## Meyerhofer thickness of a spin-coated release layer: two derivations

### Quantities, conventions and result

A dilute polymer solution, which is to become a laser-release layer, covers a flat carrier wafer that turns at constant angular speed $\omega$. The distance from the axis is $r$, the height above the carrier is $z$, and the liquid has the thickness $h(t)$, the same at every $r$.

The following conventions hold throughout.

- The solids fraction $c$ is a volume fraction. Volumes of solids and solvent add on mixing. The initial value is $c_0$, with $0<c_0<1$.
- The solvent loss $e$ is the volume of solvent that evaporates per area and time. It has the dimension of a velocity and is constant.
- $S$ and $L$ are the volumes of solids and of solvent per area of the carrier, so that $h=S+L$ and $c=S/h$.
- The solution has density $\rho$ and viscosity $\eta(c)$, with $\eta_0=\eta(c_0)$. The two enter through the coefficient

$$K(c)=\frac{\rho\omega^2}{3\,\eta(c)},\qquad K_0=K(c_0).\tag{1}$$

The dry thickness $h_\mathrm{d}$ is the thickness of the layer at the moment when the last solvent has left. The layer then contains no solvent and no pores, so $h_\mathrm{d}$ equals the value of $S$ at that moment. The result to be derived is

$$h_\mathrm{d}=c_0\left[\frac{3\,\eta_0\,e}{2(1-c_0)\,\rho\,\omega^2}\right]^{1/3}.\tag{2}$$

The first derivation starts from the balance of forces and divides the process into two stages. The second starts from a minimum principle for the flow and lets outflow and evaporation act together from beginning to end.

### First derivation: force balance and two stages

**Velocity.** In the frame that turns with the carrier, the centrifugal force per volume is $\rho\omega^2r$. The film is thin compared with its radius, the flow is slow and Newtonian, and Coriolis forces and inertia of the radial flow are left out. A flat film has no radial pressure gradient from gravity or surface tension. The radial velocity $u(z)$ at composition $c_0$ then obeys

$$\eta_0\frac{\partial^2u}{\partial z^2}=-\rho\omega^2r .\tag{3}$$

The liquid sticks to the carrier, $u(0)=0$, and its upper surface carries no shear stress, $\partial u/\partial z=0$ at $z=h$. The first integration with the condition at the surface gives

$$\frac{\partial u}{\partial z}=\frac{\rho\omega^2r}{\eta_0}(h-z),$$

and the second, with the condition at the carrier, gives

$$u(z)=\frac{\rho\omega^2r}{\eta_0}\left(hz-\frac{z^2}{2}\right).\tag{4}$$

**Outflow.** The volume that crosses a unit length of a circle of radius $r$ per time is

$$q(r)=\int_0^hu\,dz=\frac{\rho\omega^2r}{\eta_0}\left(\frac{h^3}{2}-\frac{h^3}{6}\right)=\frac{\rho\omega^2r\,h^3}{3\eta_0}=K_0\,r\,h^3 .\tag{5}$$

A narrow ring between $r$ and $r+dr$ has the area $2\pi r\,dr$ and loses the volume $2\pi\,d(rq)$ per time by flow. The loss per area is therefore

$$V(h)=\frac1r\frac{d(rq)}{dr}=\frac1r\frac{d}{dr}\left(K_0r^2h^3\right)=2K_0h^3 .\tag{6}$$

It does not depend on $r$. With uniform evaporation, a film of uniform thickness thus stays uniform while it thins.

**Two losses of solvent.** The outflow carries liquid of composition $c_0$. Per area and time it removes the volume $c_0V$ of solids and $(1-c_0)V$ of solvent. Solvent also leaves by evaporation at the rate $e$. The outflow of solvent falls as $h^3$ and the evaporation is constant, so the two are equal at one thickness $h_\mathrm{w}$:

$$(1-c_0)\,2K_0h_\mathrm{w}^3=e .\tag{7}$$

For $h>h_\mathrm{w}$ the outflow is the larger loss, and for $h<h_\mathrm{w}$ the evaporation is. The two-stage model keeps the larger one in each range.

1. *Flow stage,* $h>h_\mathrm{w}$. Evaporation is set to zero. The composition stays at $c_0$ and the viscosity at $\eta_0$.
2. *Drying stage,* $h<h_\mathrm{w}$. Outflow is set to zero. Solvent evaporates and all solids stay.

Equation (7), solved for the wet thickness at the change of stage, reads

$$h_\mathrm{w}=\left[\frac{e}{2(1-c_0)K_0}\right]^{1/3}=\left[\frac{3\eta_0e}{2(1-c_0)\rho\omega^2}\right]^{1/3}.\tag{8}$$

**Dry thickness.** At the change of stage the solids have the volume $c_0h_\mathrm{w}$ per area. The drying stage conserves it. Hence $h_\mathrm{d}=c_0h_\mathrm{w}$, which is equation (2).

The factor $1-c_0$ stems from the comparison of like with like: the evaporated solvent is set against the solvent in the outflow. The total outflow $V$ in its place would remove this factor.

### Second derivation: minimum principle and a conserved combination

**Flow from a minimum principle.** For slow Newtonian flow under a given body force, with a resting wall and a stress-free surface, the actual velocity minimises half the viscous dissipation minus the power of the body force. With $f=\rho\omega^2r$ and a viscosity $\eta$ that is uniform over the thickness, the quantity to be minimised per area is

$$P[u]=\int_0^h\left[\frac{\eta}{2}\left(\frac{\partial u}{\partial z}\right)^2-f\,u\right]dz,\qquad u(0)=0.\tag{9}$$

The functions $\sin k_nz$ with $k_n=(n+\tfrac12)\pi/h$ and $n=0,1,2,\dots$ vanish at the carrier and form a complete set on $0<z<h$. Let $u=\sum_na_n\sin k_nz$. The derivatives are orthogonal,

$$\int_0^h\cos k_nz\,\cos k_mz\,dz=\frac h2\,\delta_{nm},\qquad \int_0^h\sin k_nz\,dz=\frac1{k_n},$$

where the second integral uses $\cos k_nh=0$. The functional becomes a sum of separate parabolas,

$$P=\sum_{n=0}^\infty\left[\frac{\eta h k_n^2}{4}a_n^2-\frac{f}{k_n}a_n\right].$$

Each has its minimum at $a_n=2f/(\eta hk_n^3)$. The flux follows as

$$q=\sum_{n=0}^\infty\frac{a_n}{k_n}=\frac{2f}{\eta h}\sum_{n=0}^\infty\frac1{k_n^4}=\frac{32fh^3}{\pi^4\eta}\sum_{n=0}^\infty\frac1{(2n+1)^4}.$$

The last sum is $\pi^4/96$, so that

$$q=\frac{fh^3}{3\eta}=K(c)\,r\,h^3 .\tag{10}$$

**Balances on a disc.** Consider the liquid inside a circle of radius $R$. The composition is uniform over the thickness at each moment, so the outflow takes solids and solvent in the ratio $S:L$. The solids inside the circle obey

$$\pi R^2\frac{dS}{dt}=-2\pi R\,c\,q(R)=-2\pi R^2K(c)\,c\,h^3 .$$

Since $ch=S$, and since solvent obeys the same balance with the added loss $e$,

$$\frac{dS}{dt}=-2K(c)h^2S,\qquad \frac{dL}{dt}=-2K(c)h^2L-e .\tag{11}$$

**Viscosity law.** Let the viscosity rise with the solids fraction as

$$\eta(c)=\frac{\eta_\mathrm{s}}{(1-c)^2},\qquad K(c)=K_\mathrm{s}(1-c)^2,\qquad K_\mathrm{s}=\frac{\rho\omega^2}{3\eta_\mathrm{s}},\tag{12}$$

with a constant density and a constant $\eta_\mathrm{s}$. The viscosity diverges for $c\to1$, so the dry layer does not flow. Because $(1-c)h=L$, the combination in equation (11) reduces to $K(c)h^2=K_\mathrm{s}L^2$, and the balances become

$$\frac{dS}{dt}=-2K_\mathrm{s}L^2S,\qquad \frac{dL}{dt}=-\left(2K_\mathrm{s}L^3+e\right).\tag{13}$$

The second equation contains the solvent alone.

**Conserved combination.** Division of the first equation by the second removes the time:

$$\frac{d\ln S}{dL}=\frac{2K_\mathrm{s}L^2}{2K_\mathrm{s}L^3+e}=\frac13\,\frac{d}{dL}\ln\left(2K_\mathrm{s}L^3+e\right).$$

Therefore

$$\frac{S}{\left(2K_\mathrm{s}L^3+e\right)^{1/3}}=\text{constant}.\tag{14}$$

The solvent falls at least at the rate $e$ and reaches $L=0$ after a finite time. With the initial values $S_\mathrm{i}$ and $L_\mathrm{i}$, equation (14) gives the solids at $L=0$:

$$h_\mathrm{d}=S_\mathrm{i}\left[\frac{e}{2K_\mathrm{s}L_\mathrm{i}^3+e}\right]^{1/3}.\tag{15}$$

**Thick initial film.** The initial composition fixes $S_\mathrm{i}/L_\mathrm{i}=c_0/(1-c_0)$. For $L_\mathrm{i}\to\infty$ at this fixed ratio the initial thickness drops out:

$$h_\mathrm{d}=\frac{c_0}{1-c_0}\left(\frac{e}{2K_\mathrm{s}}\right)^{1/3}=\frac{c_0}{1-c_0}\left(\frac{3\eta_\mathrm{s}e}{2\rho\omega^2}\right)^{1/3}.\tag{16}$$

The viscosity of the initial solution is $\eta_0=\eta_\mathrm{s}/(1-c_0)^2$. Insertion of $\eta_\mathrm{s}=(1-c_0)^2\eta_0$ leaves the power $(1-c_0)^{2/3-1}=(1-c_0)^{-1/3}$, and equation (16) turns into equation (2). No change of stage has been imposed.

### What each route assumes

**Premises of both routes.** The film is flat and thin compared with its radius. The liquid is Newtonian, sticks to the carrier and feels no shear from the gas above it. Inertia of the radial flow and Coriolis forces are left out. Evaporation is uniform over the wafer. Volumes add, and the dry layer is free of pores.

**Premises of the first route.** The initial film is thicker than $h_\mathrm{w}$. Evaporation is absent before the change of stage and outflow is absent after it. The viscosity is needed at the composition $c_0$ alone.

**Premises of the second route.** Outflow and evaporation act at all times. The composition is uniform over the thickness down to the dry state, $e$ and $\rho$ keep their values throughout, and the viscosity follows equation (12). The initial film is thick in the sense that $2K_\mathrm{s}L_\mathrm{i}^3\gg e$.

**How the two routes reach the same thickness.** Define the solvent thickness $\ell$ by $2K_\mathrm{s}\ell^3=e$. In the second route the two losses of solvent are equal at $L=\ell$. In the first route the solvent at the change of stage is

$$(1-c_0)h_\mathrm{w}=(1-c_0)\left[\frac{e}{2(1-c_0)^3K_\mathrm{s}}\right]^{1/3}=\ell ,$$

so both routes place the equality at the same amount of solvent. The amounts of solids at this point differ. By equation (14), the second route has $S=2^{1/3}h_\mathrm{d}$ there, because evaporation has already enriched the liquid. The remaining outflow then removes the share $1-2^{-1/3}$, or 20.6 %, of these solids. The first route leaves out both the enrichment before the equality and the outflow after it, and under the law (12) the two omissions cancel.

Both curves end at $S=h_\mathrm{d}$ when the solvent is gone. They show the solids $S/h_\mathrm{d}$ against the remaining solvent $L/\ell$ for a thick initial film under the law (12), with time running from right to left; in these units they are the same for every $c_0$. The gap between the routes is widest at $L=\ell$, where the two losses of solvent are equal, and closes as the film dries.

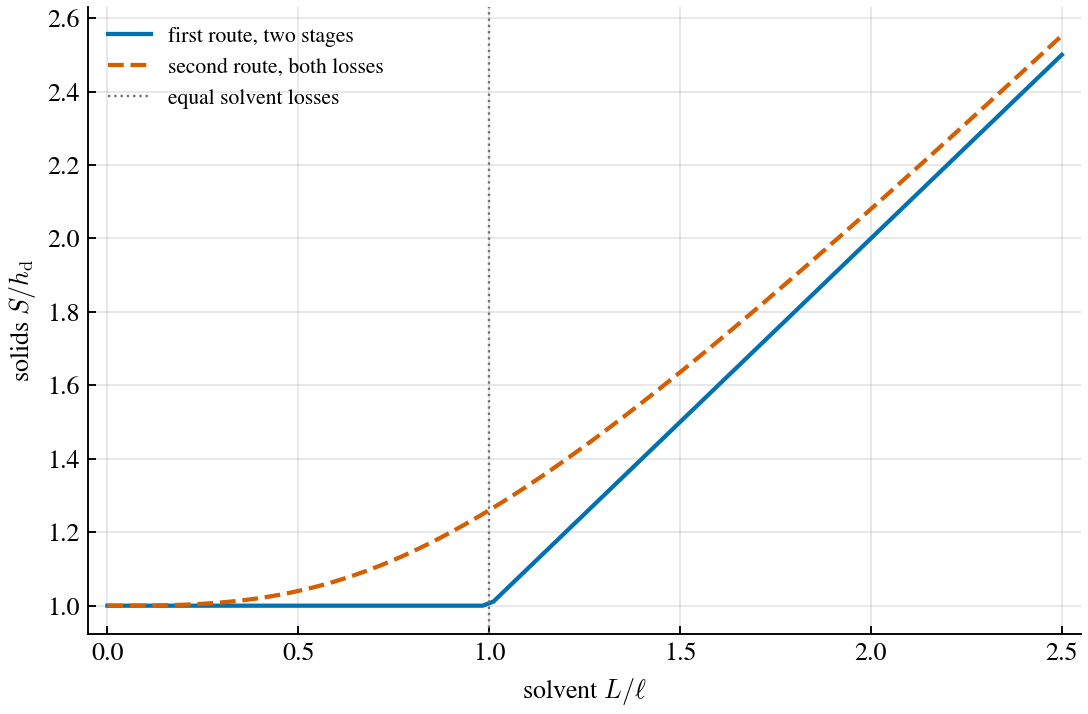

The drying times show that the routes are different models. For a thick initial film, the flow stage of the first route lasts

$$\int_{h_\mathrm{w}}^\infty\frac{dh}{2K_0h^3}=\frac{1}{4K_0h_\mathrm{w}^2}=\frac{\ell}{2e},$$

where the last step uses equation (7). The drying stage lasts $\ell/e$, and the total is $3\ell/(2e)$. The second route gives, with $L=\ell x$ in equation (13),

$$t=\frac{\ell}{e}\int_0^\infty\frac{dx}{1+x^3}=\frac{2\pi}{3\sqrt3}\,\frac{\ell}{e}.$$

**Other viscosity laws.** Equation (11) can be integrated for any positive, continuous $K(c)$ for which the integral below is finite. From $L/S=1/c-1$ and equation (11),

$$\frac{d}{dt}\frac LS=-\frac eS,\qquad\text{hence}\qquad \frac{dc}{dt}=\frac{c^2e}{S}.$$

With $h=S/c$ the solids obey $dS/dc=-2K(c)S^4/(e\,c^4)$. For a thick initial film, integration up to the moment when the solvent is gone, $c=1$ and $S=h_\mathrm{d}$, gives

$$\frac1{h_\mathrm{d}^3}=\frac6e\int_{c_0}^1\frac{K(c)}{c^4}\,dc .\tag{17}$$

Agreement with equation (2) at every $c_0$ requires

$$3\int_{c_0}^1\frac{K(c)}{c^4}\,dc=K(c_0)\,\frac{1-c_0}{c_0^3}.$$

The derivative with respect to $c_0$ is

$$-\frac{3K}{c_0^4}=K'\,\frac{1-c_0}{c_0^3}+K\left(-\frac3{c_0^4}+\frac2{c_0^3}\right),$$

which reduces to $K'=-2K/(1-c_0)$. Its solution is $K\propto(1-c)^2$. Under the other premises of the second route, the law (12) is thus the one law that yields equation (2) for all initial compositions.

A constant viscosity, $K=K_0$, gives in contrast

$$h_\mathrm{d}=c_0\left[\frac{e}{2(1-c_0^3)K_0}\right]^{1/3},\tag{18}$$

with $1-c_0^3$ in the place of $1-c_0$.

**Dilute limit.** The substitution $c=c_0y$ in equation (17) yields

$$\frac{1}{h_\mathrm{d}^3}=\frac{2K(c_0)}{e\,c_0^3}\int_1^{1/c_0}\frac{3}{y^4}\,\frac{K(c_0y)}{K(c_0)}\,dy .$$

Let the viscosity be finite and continuous at $c=0$ and never fall as $c$ rises. The ratio of the two $K$ is then at most 1 and tends to 1 at each fixed $y$ for $c_0\to0$. By dominated convergence the integral tends to $\int_1^\infty3y^{-4}dy=1$. For every such viscosity law the ratio of the thickness in equation (17) to that in equation (2) tends to 1 in the dilute limit.

### A model release layer below 300 nm

The carrier turns at 210 rad/s, or 2010 revolutions per minute. The model solution has an assumed solids fraction of 0.05, an assumed viscosity $\eta_0$ of 0.003 Pa s, an assumed density of 1000 kg/m³ and an assumed solvent loss of 1000 nm/s. The results below belong to this model.

| Quantity | Value |
|---|---|
| Wet thickness $h_\mathrm{w}$, equation (8) | 4.75 µm |
| Dry thickness $h_\mathrm{d}$, equation (2) | 238 nm |
| Solvent thickness $\ell$ | 4.52 µm |
| Total time, first route | 6.77 s |
| Total time, second route | 5.46 s |

The dry layer is below the limit of 300 nm. At fixed $c_0$, $\eta_0$, $\rho$ and $e$, equation (2) gives $h_\mathrm{d}\propto\omega^{-2/3}$. The limit is therefore kept at all angular speeds above

$$\omega_\mathrm{min}=\omega\left(\frac{h_\mathrm{d}}{h_\mathrm{max}}\right)^{3/2},$$

which is 148 rad/s for $h_\mathrm{max}$ equal to 300 nm. If the solvent loss itself grows as $\omega^{1/2}$, the same equation gives $h_\mathrm{d}\propto\omega^{-1/2}$.

**Initial thickness.** For an assumed initial liquid thickness of 50 µm, equation (15) gives a dry layer that is thinner than the value of equation (2) by 0.029 %.

**Coriolis force.** At the upper surface, equation (4) gives $u=\rho\omega^2rh^2/(2\eta_0)$. The ratio of the Coriolis force $2\rho\omega u$ to the centrifugal force $\rho\omega^2r$ is then $\rho\omega h^2/\eta_0$. At $h=h_\mathrm{w}$ it equals 0.0016.

**Viscosity law.** Let $\eta=\eta_0[(1-c_0)/(1-c)]^m$, which contains the constant viscosity as $m=0$ and equation (12) as $m=2$. The table compares the thickness from equation (17) with that from equation (2), at the solids fraction of the model solution.

| Exponent $m$ | Thickness from (17) divided by thickness from (2) |
|---|---|
| 0 | 0.9831 |
| 2 | 1.000 |
| 4 | 1.015 |
| 8 | 1.043 |

A larger $m$ lowers $K(c)$ at every $c>c_0$. The integral in equation (17) shrinks and the dry layer becomes thicker, because the liquid that evaporation enriches carries fewer solids off the wafer.